\appendix
\section{The area bound for heteroleptic precursors and a four-cell model that attains it}

\subsection{Premises and the general bound}

A precursor $\mathrm{ML}_p\mathrm{X}_q$ carries $p$ ligands L and $q$ ligands X on one metal atom M. During the precursor pulse it binds to a flat surface of area $S$ and loses $u$ ligands L and $v$ ligands X, with $0\le u\le p$ and $0\le v\le q$. The uptake $c_M$ is the number of bound metal atoms per unit area. We adopt four premises.
\begin{enumerate}
\item[(i)] Each retained L occupies a region of the surface of fixed area $a_L$, and each retained X a region of fixed area $a_X$. These regions do not overlap, whether the ligands belong to the same metal atom or to different ones. L is the bulkier ligand, $a_L>a_X$.
\item[(ii)] Each lost ligand takes one proton from a surface hydroxyl group and leaves as a gas molecule HL or HX. The surface starts with $c_{\mathrm{OH}}$ such protons per unit area and receives no more during the pulse.
\item[(iii)] Adsorption is irreversible, and an adsorbate stays where it binds.
\item[(iv)] The coreactant pulse removes the retained ligands, leaves every bound metal atom in the film and restores the starting surface.
\end{enumerate}
If the film contains $\rho$ metal atoms per unit volume, premise (iv) gives the growth per cycle as
\begin{equation}
g=\frac{c_M}{\rho}.
\label{eq:ab-gpc}
\end{equation}

Let the surface hold $N_M$ adsorbates, of which the $i$th has lost $u_i$ ligands L and $v_i$ ligands X. By premise (i) the areas add, so the covered fraction of the surface is
\begin{equation}
\theta=\frac{1}{S}\sum_{i=1}^{N_M}\bigl[(p-u_i)a_L+(q-v_i)a_X\bigr]=c_M\,\bar a ,
\label{eq:ab-theta}
\end{equation}
where $\bar a=(p-\bar u)a_L+(q-\bar v)a_X$ is the mean footprint and the bars denote averages over the adsorbates. Regions that do not overlap cannot cover more than the whole surface, so $\theta\le1$. For $\bar a>0$ this is the area bound
\begin{equation}
c_M\le c_{\mathrm{area}}=\frac{1}{(p-\bar u)a_L+(q-\bar v)a_X},
\label{eq:ab-bound}
\end{equation}
with equality if and only if the retained ligands cover the surface completely. When all adsorbates react alike, $\bar u$ and $\bar v$ are the integers $u$ and $v$. Premise (ii) adds a second, independent bound. With $n=\bar u+\bar v>0$ ligands lost per adsorbate, the pulse consumes $nc_M$ protons per unit area, and therefore
\begin{equation}
c_M\le\frac{c_{\mathrm{OH}}}{n}.
\label{eq:ab-proton}
\end{equation}

By losing the bulkier ligand first we mean raising $\bar u$ at fixed $n$, so that an L leaves in place of an X. Substituting $\bar v=n-\bar u$ gives
\begin{equation}
\bar a=pa_L+(q-n)a_X-\bar u\,(a_L-a_X),\qquad
\left(\frac{\partial c_{\mathrm{area}}}{\partial\bar u}\right)_{\!n}=\frac{a_L-a_X}{\bar a^{2}}>0 .
\label{eq:ab-slope}
\end{equation}
The exchange thus raises the area bound and leaves the proton bound unchanged. For the growth itself, Eqs.~\eqref{eq:ab-gpc} and \eqref{eq:ab-theta} give, for two reaction channels A and B that lead to the same film,
\begin{equation}
\frac{g_B}{g_A}=\frac{\theta_B}{\theta_A}\,\frac{\bar a_A}{\bar a_B}.
\label{eq:ab-ratio}
\end{equation}
The channel with the smaller footprint, $\bar a_B<\bar a_A$, gives the larger growth per cycle if and only if $\theta_B/\theta_A>\bar a_B/\bar a_A$. Deciding this requires the covered fractions, which we now calculate in a lattice model.

\subsection{Choice of the smallest model}

Take pentamethylcyclopentadienyl trimethoxytitanium, $\mathrm{Cp^*Ti(OCH_3)_3}$, on a hydroxylated titania surface. Then M is Ti, L is $\mathrm{Cp^*}=\mathrm{C_5(CH_3)_5}$ and X is $\mathrm{OCH_3}$, with $p=1$ and $q=3$. We assume the areas $a_X=0.15\,\mathrm{nm^2}$ and $a_L=0.45\,\mathrm{nm^2}$, so that $a_L=3a_X$, and we assume a titanium density in the film of $\rho=30\,\mathrm{nm^{-3}}$. All numbers below belong to the model defined by these and the later assumptions, and are not measured properties of the precursor or of titania.

Divide the surface into cells of area $a_X$, and join $N$ cells into a row with periodic ends, called a ring. The surface is a large collection of identical, independent rings. An adsorbate occupies a block of consecutive cells on one ring, one cell for each retained X and three for a retained L. The block length is
\begin{equation}
\ell=3(1-u)+(3-v).
\label{eq:ab-length}
\end{equation}
Unless stated otherwise we assume one hydroxyl proton per cell, so that $c_{\mathrm{OH}}=1/a_X=6.67\,\mathrm{nm^{-2}}$. Any proton of a ring may serve any adsorbate on that ring.

For $n=1$, $2$ or $3$ the molecule can either keep or lose its $\mathrm{Cp^*}$ ligand. Table~\ref{tab:ab-channels} lists these three pairs of channels. The ceiling $g_{\max}$ on the growth per cycle is the smaller of the bounds \eqref{eq:ab-bound} and \eqref{eq:ab-proton}, divided by $\rho$.

\begin{table}[ht]
\centering
\caption{Bounds for the adsorption channels of the model, with one proton per cell.}
\label{tab:ab-channels}
\begin{tabular}{ccccccc}
\hline
$n$ & $(u,v)$ & retained & $\ell$ & $c_{\mathrm{area}}$ (nm$^{-2}$) & $c_{\mathrm{OH}}/n$ (nm$^{-2}$) & $g_{\max}$ (\AA)\\
\hline
1 & $(0,1)$ & $\mathrm{LX_2}$ & 5 & 1.33 & 6.67 & 0.444\\
1 & $(1,0)$ & $\mathrm{X_3}$ & 3 & 2.22 & 6.67 & 0.741\\
2 & $(0,2)$ & $\mathrm{LX}$ & 4 & 1.67 & 3.33 & 0.556\\
2 & $(1,1)$ & $\mathrm{X_2}$ & 2 & 3.33 & 3.33 & 1.11\\
3 & $(0,3)$ & $\mathrm{L}$ & 3 & 2.22 & 2.22 & 0.741\\
3 & $(1,2)$ & $\mathrm{X}$ & 1 & 6.67 & 2.22 & 0.741\\
\hline
\end{tabular}
\end{table}

We seek the smallest ring on which each channel of a pair can attain its area bound. For $n=3$ there is none, because the proton bound $1/(3a_X)$ lies below the area bound $1/a_X$ of the channel that loses L. For the other pairs, complete coverage requires $N$ to be a multiple of both block lengths, that is, a multiple of 15 for $n=1$ and of 4 for $n=2$. The smallest choice is therefore $n=2$ and $N=4$, with the channels
\begin{align}
\text{A:}\quad &\mathrm{TiLX_3}+2\,\mathrm{OH(s)}\longrightarrow \mathrm{O_2TiLX(s)}+2\,\mathrm{HX}, & \ell_A&=4,
\label{eq:ab-chA}\\
\text{B:}\quad &\mathrm{TiLX_3}+2\,\mathrm{OH(s)}\longrightarrow \mathrm{O_2TiX_2(s)}+\mathrm{HL}+\mathrm{HX}, & \ell_B&=2,
\label{eq:ab-chB}
\end{align}
where (s) marks a surface species. Both channels consume two protons. If they act together, $\bar u$ is the fraction of adsorbates formed through B, and $\bar v=2-\bar u$. The mean footprint is then
\begin{equation}
\bar a=(1-\bar u)a_L+(1+\bar u)a_X=(4-2\bar u)\,a_X .
\label{eq:ab-foot}
\end{equation}

\subsection{Solution of the four-cell ring}

A placement of a block is specified by its first cell, counted in a fixed direction around the ring, so the empty ring offers four placements to each channel. A placement is open if all its cells are empty and at least two protons remain. We assume that each open placement is filled at a constant rate, $w_A$ for channel A and $w_B$ for channel B. Define the total rate, the branching fraction and the dimensionless dose after a time $t$ by
\begin{equation}
w=w_A+w_B,\qquad f=\frac{w_B}{w},\qquad \tau=wt,
\label{eq:ab-defs}
\end{equation}
with $w>0$ and $0\le f\le1$.

Up to rotations the ring has four states. State 0 is empty. State A holds one long block and is full. State B holds one short block, which leaves two adjacent empty cells and two protons; it offers one open placement to channel B and none to channel A. State BB holds two short blocks and is full. The probabilities of these states obey
\begin{equation}
\frac{d}{d\tau}
\begin{pmatrix}P_0\\P_A\\P_B\\P_{BB}\end{pmatrix}
=
\begin{pmatrix}
-4&0&0&0\\
4(1-f)&0&0&0\\
4f&0&-f&0\\
0&0&f&0
\end{pmatrix}
\begin{pmatrix}P_0\\P_A\\P_B\\P_{BB}\end{pmatrix},
\label{eq:ab-master}
\end{equation}
with $P_0=1$ at $\tau=0$. The matrix is triangular, so the equations can be integrated in turn. The first is a simple decay, the second a direct integral, and the third has the integrating factor $e^{f\tau}$. The fourth follows from $P_B+P_{BB}=f(1-e^{-4\tau})$. The solution is
\begin{align}
P_0&=e^{-4\tau}, &
P_A&=(1-f)\bigl(1-e^{-4\tau}\bigr),\nonumber\\
P_B&=\frac{4f}{4-f}\bigl(e^{-f\tau}-e^{-4\tau}\bigr), &
P_{BB}&=f\left[1-\frac{4e^{-f\tau}-fe^{-4\tau}}{4-f}\right].
\label{eq:ab-probs}
\end{align}

The mean number of titanium atoms per ring is $m=P_A+P_B+2P_{BB}$, and the uptake is $c_M=m/(4a_X)$. Inserting Eq.~\eqref{eq:ab-probs} gives
\begin{equation}
m(\tau)=1+f-\frac{4f\,e^{-f\tau}+(4-f-f^2)\,e^{-4\tau}}{4-f}.
\label{eq:ab-m}
\end{equation}
The mean number of short blocks per ring is $P_B+2P_{BB}$, so the fraction of adsorbates that have lost $\mathrm{Cp^*}$ is
\begin{equation}
\bar u=\frac{P_B+2P_{BB}}{m}.
\label{eq:ab-ubar}
\end{equation}

We can now compare the model with the general bound at any dose. Equations~\eqref{eq:ab-foot} and \eqref{eq:ab-ubar} give $m\bar a=(4P_A+2P_B+4P_{BB})a_X$. Dividing by the ring area $4a_X$ and using the normalisation of the probabilities, we obtain
\begin{equation}
\frac{c_M}{c_{\mathrm{area}}}=c_M\bar a=1-P_0-\tfrac12P_B .
\label{eq:ab-slack}
\end{equation}
The right-hand side is the covered fraction found by counting cells, since state 0 leaves all cells empty and state B leaves half of them empty. The model thus reproduces Eq.~\eqref{eq:ab-theta}, and it shows that the inequality \eqref{eq:ab-bound} is strict at every finite dose, where $P_0>0$.

As $\tau\to\infty$, both $P_0$ and $P_B$ vanish, while $P_A\to1-f$ and $P_{BB}\to f$. The saturated state has
\begin{equation}
m=1+f,\qquad \bar u=\frac{2f}{1+f},\qquad \bar a=\frac{4a_X}{1+f},
\label{eq:ab-sat}
\end{equation}
and therefore
\begin{equation}
c_M=\frac{1+f}{4a_X}=\frac{1}{(1-\bar u)a_L+(1+\bar u)a_X},\qquad
g=\frac{1+f}{4a_X\rho}.
\label{eq:ab-result}
\end{equation}
The saturated four-cell ring attains the area bound for every branching fraction. Its growth per cycle rises linearly with $f$ and doubles between $f=0$, where every adsorbate keeps $\mathrm{Cp^*}$, and $f=1$, where every adsorbate loses it. The factor 2 is the footprint ratio $(a_L+a_X)/(2a_X)$, as Eq.~\eqref{eq:ab-ratio} requires when $\theta_A=\theta_B=1$.

The uptake also rises with $f$ before saturation. Write $m=1-e^{-4\tau}+P_{BB}$, where $1-e^{-4\tau}$ is the probability that the ring holds at least one adsorbate. State BB is reached if a first short block arrives at some dose $x$ and a second arrives within the remaining dose $\tau-x$, so that
\begin{equation}
P_{BB}=\int_0^\tau 4f\,e^{-4x}\bigl[1-e^{-f(\tau-x)}\bigr]\,dx .
\label{eq:ab-conv}
\end{equation}
The integrand increases with $f$ for $0\le x<\tau$. At a fixed total rate $w$, a larger share of $\mathrm{Cp^*}$ loss therefore gives a larger uptake for any pulse length $t>0$.

\subsection{Numerical values}

Table~\ref{tab:ab-sat} gives the saturated state for four branching fractions. The bound $c_{\mathrm{area}}$ is evaluated from the ligand areas and $\bar u$, and the uptake $c_M$ from the number of titanium atoms per ring. The two columns agree, as Eq.~\eqref{eq:ab-result} states.

\begin{table}[ht]
\centering
\caption{The four-cell ring at saturation, with four protons per ring.}
\label{tab:ab-sat}
\begin{tabular}{cccccc}
\hline
$f$ & $\bar u$ & $\bar a$ (nm$^2$) & $c_{\mathrm{area}}$ (nm$^{-2}$) & $c_M$ (nm$^{-2}$) & $g$ (\AA)\\
\hline
0 & 0 & 0.600 & 1.67 & 1.67 & 0.556\\
$1/4$ & $2/5$ & 0.480 & 2.08 & 2.08 & 0.694\\
$1/2$ & $2/3$ & 0.400 & 2.50 & 2.50 & 0.833\\
1 & 1 & 0.300 & 3.33 & 3.33 & 1.11\\
\hline
\end{tabular}
\end{table}

For $0<f<1$ the fraction $\bar u$ exceeds $f$ by $f(1-f)/(1+f)$, because a ring that starts with a short block must finish with a second one. The average that enters Eq.~\eqref{eq:ab-bound} is thus the composition of the adsorbed layer, which differs from the branching fraction on the empty surface.

For a finite pulse, assume $w=5\,\mathrm{s^{-1}}$ and $f=0.25$, and take $t=1\,\mathrm{s}$. Equations~\eqref{eq:ab-probs}--\eqref{eq:ab-ubar} give $P_B=0.0764$, $m=1.17$ and $\bar u=0.361$. The uptake is $1.96\,\mathrm{nm^{-2}}$, against an area bound of $2.03\,\mathrm{nm^{-2}}$ for the same composition. The covered fraction is $0.962$, and the growth per cycle is 0.652~\AA.

Solving Eq.~\eqref{eq:ab-m} for the time at which $m$ reaches a fraction 0.99 of its saturated value gives 2.45~s. For $f=0$ and the same $w$ that time is 0.230~s. The mixed process takes longer because its last step has a single open placement and proceeds at the rate $fw$, whereas the empty ring reacts at the rate $4w$.

\subsection{Saturation below the area bound}

\paragraph{Too few protons.}
Keep the four-cell ring, but give it two protons in place of four, so that $c_{\mathrm{OH}}=1/(2a_X)$. The first adsorbate consumes both, and the step from B to BB drops out of Eq.~\eqref{eq:ab-master}. Then $P_B=f(1-e^{-4\tau})$ and $P_{BB}=0$, while $P_0$ and $P_A$ are unchanged. At saturation $m=1$ and $\bar u=f$, which gives
\begin{equation}
c_M=\frac{1}{4a_X}=\frac{c_{\mathrm{OH}}}{2},\qquad
c_{\mathrm{area}}=\frac{1}{(4-2f)\,a_X},\qquad
\theta=1-\frac f2 .
\label{eq:ab-starved}
\end{equation}
The uptake now equals the proton bound \eqref{eq:ab-proton}. As $f$ goes from 0 to 1, the area bound still doubles, but the growth per cycle stays at 0.556~\AA. In Eq.~\eqref{eq:ab-ratio} the fall of the covered fraction cancels the gain from the smaller footprint. A higher area bound is therefore not sufficient for a higher growth per cycle.

The growth per cycle $g$ of the four-cell ring is plotted against the branching fraction $f$ for both proton supplies, with $a_X=0.15\,\mathrm{nm^2}$ and $\rho=30\,\mathrm{nm^{-3}}$. With four protons the saturated growth equals $c_{\mathrm{area}}/\rho$ and rises linearly from 0.556 to 1.11~\AA, and a pulse of $t=1\,\mathrm{s}$ at $w=5\,\mathrm{s^{-1}}$ falls only slightly short of it. With two protons $c_{\mathrm{area}}/\rho$ rises between the same end points, but the saturated growth stays on the horizontal line set by the proton bound.

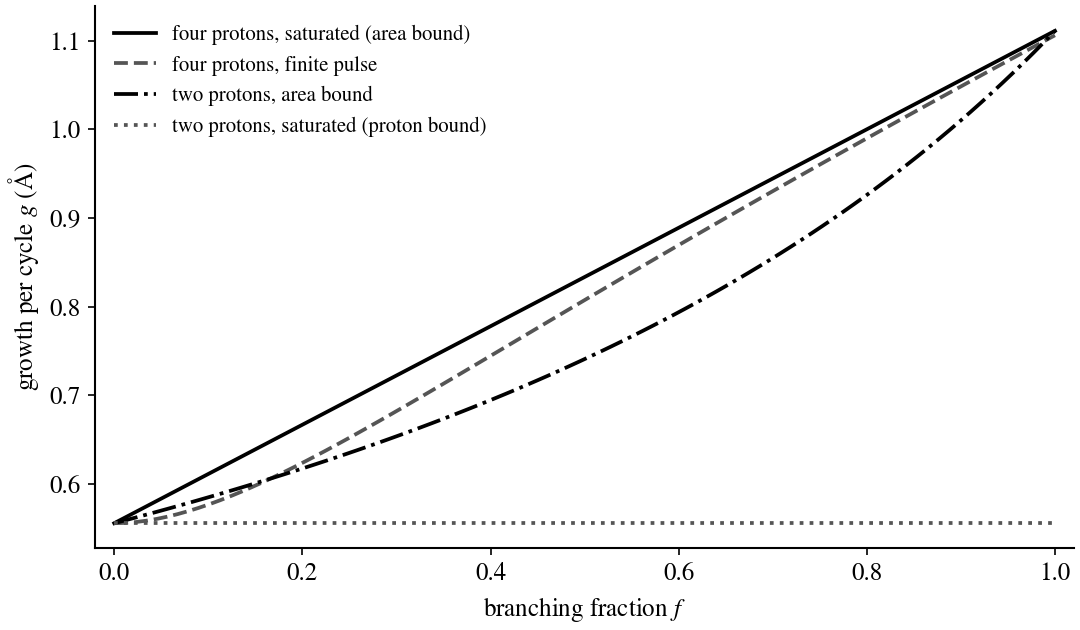

\paragraph{Gaps between blocks.}
Return to one proton per cell, and let a single channel with $n\le\ell$ act on a ring of $N\ge\ell$ cells. Each block consumes no more protons than it covers cells, so the protons suffice for any block that fits. Adsorption ends when no run of $\ell$ empty cells remains; we call such a state jammed.

Let $E_r$ be the mean final number of blocks on an initially empty, open row of $r$ cells, with $E_r=0$ for $r<\ell$. For $r\ge\ell$ the first block takes one of $r-\ell+1$ equally likely placements. It leaves two rows, of $j$ and $r-\ell-j$ cells, which fill independently. Averaging over $j$ gives the recursion below, and since the first block on a ring leaves one open row of $N-\ell$ cells, it also gives the saturated mean number $m$ per ring:
\begin{equation}
E_r=1+\frac{2}{r-\ell+1}\sum_{j=0}^{r-\ell}E_j,\qquad m=1+E_{N-\ell}.
\label{eq:ab-rec}
\end{equation}
For $\ell=2$ this yields $E_2=E_3=1$, $E_4=5/3$, $E_5=2$ and $E_6=37/15$. For $\ell=4$ it yields $E_4=1$. Table~\ref{tab:ab-rings} lists the resulting occupations and the covered fractions $\theta=\ell m/N$ for channels A and B acting separately.

\begin{table}[ht]
\centering
\caption{Jammed rings for the pure channels A and B. The ratio of the area bounds is 2 for every $N$.}
\label{tab:ab-rings}
\begin{tabular}{cccccc}
\hline
$N$ & $m_A$ & $m_B$ & $\theta_A$ & $\theta_B$ & $g_B/g_A$\\
\hline
4 & 1 & 2.00 & 1 & 1.000 & 2.00\\
5 & 1 & 2.00 & $4/5$ & 0.800 & 2.00\\
6 & 1 & 2.67 & $2/3$ & 0.889 & 2.67\\
7 & 1 & 3.00 & $4/7$ & 0.857 & 3.00\\
8 & 2 & 3.47 & 1 & 0.867 & 1.73\\
\hline
\end{tabular}
\end{table}

Every entry satisfies $\theta\le1$. Empty cells remain when $\ell$ does not divide $N$, and also when random placement isolates single cells, as it can for channel B with $N=6$ and $N=8$. The growth ratio is larger than 2 for $N=6$ and $N=7$ and smaller than 2 for $N=8$. The ratio of two area bounds is thus neither an upper nor a lower bound on the ratio of the growths per cycle.

\paragraph{A sufficient condition for a gain.}
A jammed ring with $k$ blocks has $k$ gaps, each of between 0 and $\ell-1$ empty cells. Hence $k\ell\le N\le k(2\ell-1)$. Averaging over the jammed states and using $c_M=m/(Na_X)$ brackets the uptake:
\begin{equation}
\frac{1}{(2\ell-1)\,a_X}\le c_M\le\frac{1}{\ell\,a_X}.
\label{eq:ab-bracket}
\end{equation}
The upper limit is the area bound \eqref{eq:ab-bound}. Now compare a channel of block length $\ell_B$ with one of block length $\ell_A>\ell_B$, on rings with $N\ge\ell_A$ and sufficient protons. The lower limit for the first and the upper limit for the second give
\begin{equation}
\frac{g_B}{g_A}\ge\frac{\ell_A}{2\ell_B-1},
\label{eq:ab-gain}
\end{equation}
so the shorter block gives the larger saturated growth whenever $\ell_A>2\ell_B-1$. The pair with $n=1$, whose block lengths are 5 and 3, does not meet this condition, and on a five-cell ring both of its channels stop at one adsorbate although their area bounds differ by the factor $5/3$. The pair with $n=2$, whose block lengths are 4 and 2, does meet it. For that pair, losing $\mathrm{Cp^*}$ in place of one methoxy ligand raises the saturated growth per cycle by a factor of at least $4/3$ on every ring with $N\ge4$ and one proton per cell, and by the full footprint ratio of 2 on the four-cell ring.